# How does the far red wing of Na D in H₂ respond to pressure, temperature and the perturber?

I am modelling a trace of sodium in H₂ at 500 K and 100 kPa, and I need the absorption per atom at 400 and 3000 cm⁻¹ to the red of a D line. Which way, and how far, does it move if I double the pressure, double the temperature, switch to D₂ or double the attraction that shifts the line? Does it follow the core width? What if the shift turns around at short range?

## Answer

The wing counts molecules at one particular distance, whereas the core width counts collisions per unit time, so the two respond differently.

### Model and wing formula

Take one transition with a constant dipole moment, perturbed by a classical ideal gas of structureless molecules with density $n=p/kT$. Their mean relative speed is $v=\sqrt{8kT/\pi\mu}$, with $\mu$ the reduced mass (Na 23 amu, H₂ 2 amu, D₂ 4 amu). The angular detuning $\Delta=\omega-\omega_0$ is negative on the red side, the profile $I(\Delta)$ has unit area, and frequencies are quoted after division by $2\pi c$.

A molecule at distance $r$ has the ground-state potential $V(r)$ and shifts the transition by $\delta(r)$:

$$V=V_0e^{-r/a},\qquad \delta=-C/r^6 .$$

I assume $V_0$ = 10 eV, $a$ = 0.6 Å and $\hbar C$ = 300 $E_\mathrm{h}a_0^6$ (atomic units). All results below belong to this model.

Absorption at $\Delta$ occurs at the Condon radius, where $\delta(r_c)=\Delta$. The premises are a frozen perturber, $|\Delta|\gg v/r_c$, and binary encounters, $nr_c^3\ll1$. Equating $I\,|d\delta|$ to the probability $4\pi nr^2e^{-V/kT}dr$ of an occupied shell gives

$$I(\Delta)=\sum_{r_c}\frac{4\pi n r_c^2\,e^{-V(r_c)/kT}}{|d\delta/dr|_{r_c}} .\tag{1}$$

For $\delta=-C/r^s$ with $C>0$ there is no blue-side root. On the red side $r_c=(C/|\Delta|)^{1/s}$ and the slope is $s|\Delta|/r_c$, so $I=(4\pi n/s)\,C^{3/s}|\Delta|^{-1-3/s}e^{-\beta}$ with $\beta=V(r_c)/kT$. For $s=6$,

$$I=\frac{2\pi}{3}\,n\,C^{1/2}\,|\Delta|^{-3/2}\,e^{-\beta}.\tag{2}$$

At your two detunings, $r_c$ is 3.92 and 2.80 Å, and $\beta$ is 0.339 and 2.18. The nearer one is the stricter test of both premises: it has $|\Delta|r_c/v$ = 12.3 and $nr_c^3$ = 8.7 × 10⁻⁴.

### The core, for comparison

A straight passage at speed $v$ and impact parameter $b$ accumulates the phase $\eta=\int\delta\,dt=-3\pi C/(8vb^5)$. Setting $|\eta|=1$ defines the Weisskopf radius $b_W=(3\pi C/8v)^{1/5}$ and the frequency $\Delta_W=v/b_W$. For $|\Delta|\ll\Delta_W$ and $nb_W^3\ll1$, impact theory gives a Lorentzian of half-width

$$\gamma=nv\int_0^\infty 2\pi b\,(1-\cos\eta)\,db=\pi g\,nvb_W^2,\qquad g=\Gamma(3/5)\cos(\pi/5).$$

Its extrapolated tail $\gamma/\pi\Delta^2$ meets (2), taken with $\beta=0$, at $|\Delta|=(27g^2/32\pi)\Delta_W$ = 0.39 $\Delta_W$, so $\Delta_W$ sets the crossover. Here $\gamma$ is 0.312 cm⁻¹ and $\Delta_W$ is 19.0 cm⁻¹. They scale as

$$\gamma\propto nC^{2/5}v^{3/5},\qquad \Delta_W\propto v^{6/5}C^{-1/5}.$$

### Predictions by reasoning

1. **Double the pressure.** Every shell holds twice as many molecules and collisions are twice as frequent. Wing and core width both double.

2. **Double $T$ at fixed density.** More molecules climb the repulsive potential to $r_c$. Since $\beta$ halves, the wing grows by $e^{\beta/2}$, more strongly at the larger detuning.

3. **Double $T$ at fixed pressure.** The halved density competes with that gain, giving $\tfrac12e^{\beta/2}$. The effect changes sign at $\beta=2\ln2$, which lies at 1720 cm⁻¹. The wing weakens inside this detuning and strengthens outside it, while the core narrows as $T^{-7/10}$.

4. **Switch to D₂ with the same potentials.** Equation (2) contains no mass, so the wing stays put. The slower collisions narrow the core as $\mu^{-3/10}$ and move the crossover inward as $\mu^{-3/5}$.

5. **Double $C$ at fixed $V$.** The Condon radius grows by $2^{1/6}$, so the shell volume grows by $\sqrt2$. The shell also moves to weaker repulsion, so the full factor, $\sqrt2\exp[\beta-V(2^{1/6}r_c)/kT]$, exceeds $\sqrt2$.

Compared with the original wing in H₂ at 500 K and 100 kPa, each of the five changes multiplies $I$ by the factor plotted here between your two detunings. The factors for pressure and D₂ are flat, while those for $T$ and $C$ grow with detuning, because the Condon radius moves up the repulsive potential. Only doubling $T$ at fixed pressure gives a curve that crosses 1, at 1720 cm⁻¹, so it weakens the wing at 400 cm⁻¹ and strengthens it at 3000 cm⁻¹.

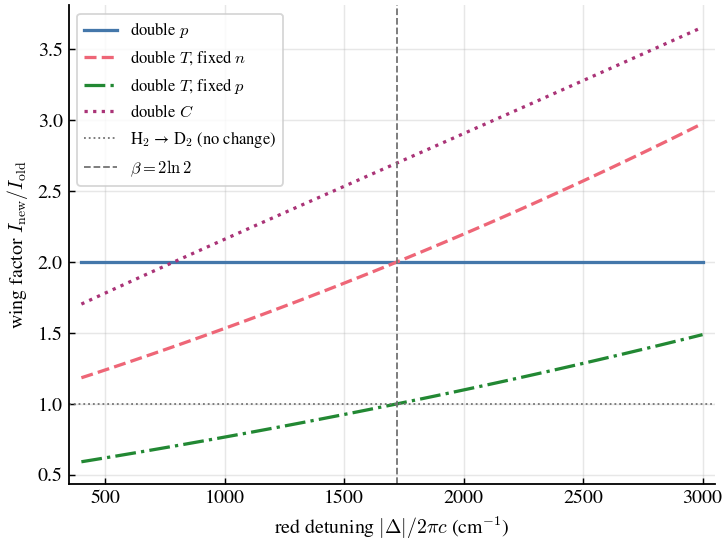

### Calculated factors

Each entry is the new value divided by the old.

| Change | $I$ at 400 cm⁻¹ | $I$ at 3000 cm⁻¹ | $\gamma$ | $\Delta_W$ |
|---|---|---|---|---|
| Double $p$ | 2.00 | 2.00 | 2.00 | 1 |
| Double $T$, fixed $n$ | 1.18 | 2.98 | 1.23 | 1.52 |
| Double $T$, fixed $p$ | 0.59 | 1.49 | 0.62 | 1.52 |
| H₂ → D₂ | 1 | 1 | 0.83 | 0.69 |
| Double $C$ | 1.70 | 3.66 | 1.32 | 0.87 |

### If the shift turns around

Now let $\delta=-C/r^6+\Lambda/r^{12}$, keeping $V$. The slope vanishes at $r_s=(2\Lambda/C)^{1/6}$, where the red shift has its maximum, $\Delta_s=C^2/(4\Lambda)$. An assumed $\Delta_s$ of 2000 cm⁻¹ puts $r_s$ at 2.67 Å.

With $\epsilon=|\Delta|/\Delta_s<1$ and $q=\sqrt{1-\epsilon}$, there are two Condon radii, $r_\pm=r_c[(1\pm q)/2]^{1/6}$, where $r_c$ and $\beta$ keep their earlier values. Equation (1) gives

$$\frac{I_\text{new}}{I_\text{old}}=\frac1q\sum_\pm\left(\frac{1\pm q}{2}\right)^{3/2}e^{\,\beta-V(r_\pm)/kT}.\tag{3}$$

At small $\epsilon$, the flatter slope raises the wing, while the inward move of the outer radius lowers it. To first order the ratio is $1+(\epsilon/8)(1-\beta r_c/3a)$. At 400 cm⁻¹, $\beta r_c/3a$ = 0.74, which predicts a slight rise, and (3) gives the factor 1.010.

As $|\Delta|\to\Delta_s$, the two radii merge and (3) diverges as $(\Delta_s-|\Delta|)^{-1/2}$. This integrable peak is the satellite of the frozen-perturber profile. Beyond it there is no Condon radius, so the quasi-static absorption at 3000 cm⁻¹ drops to zero.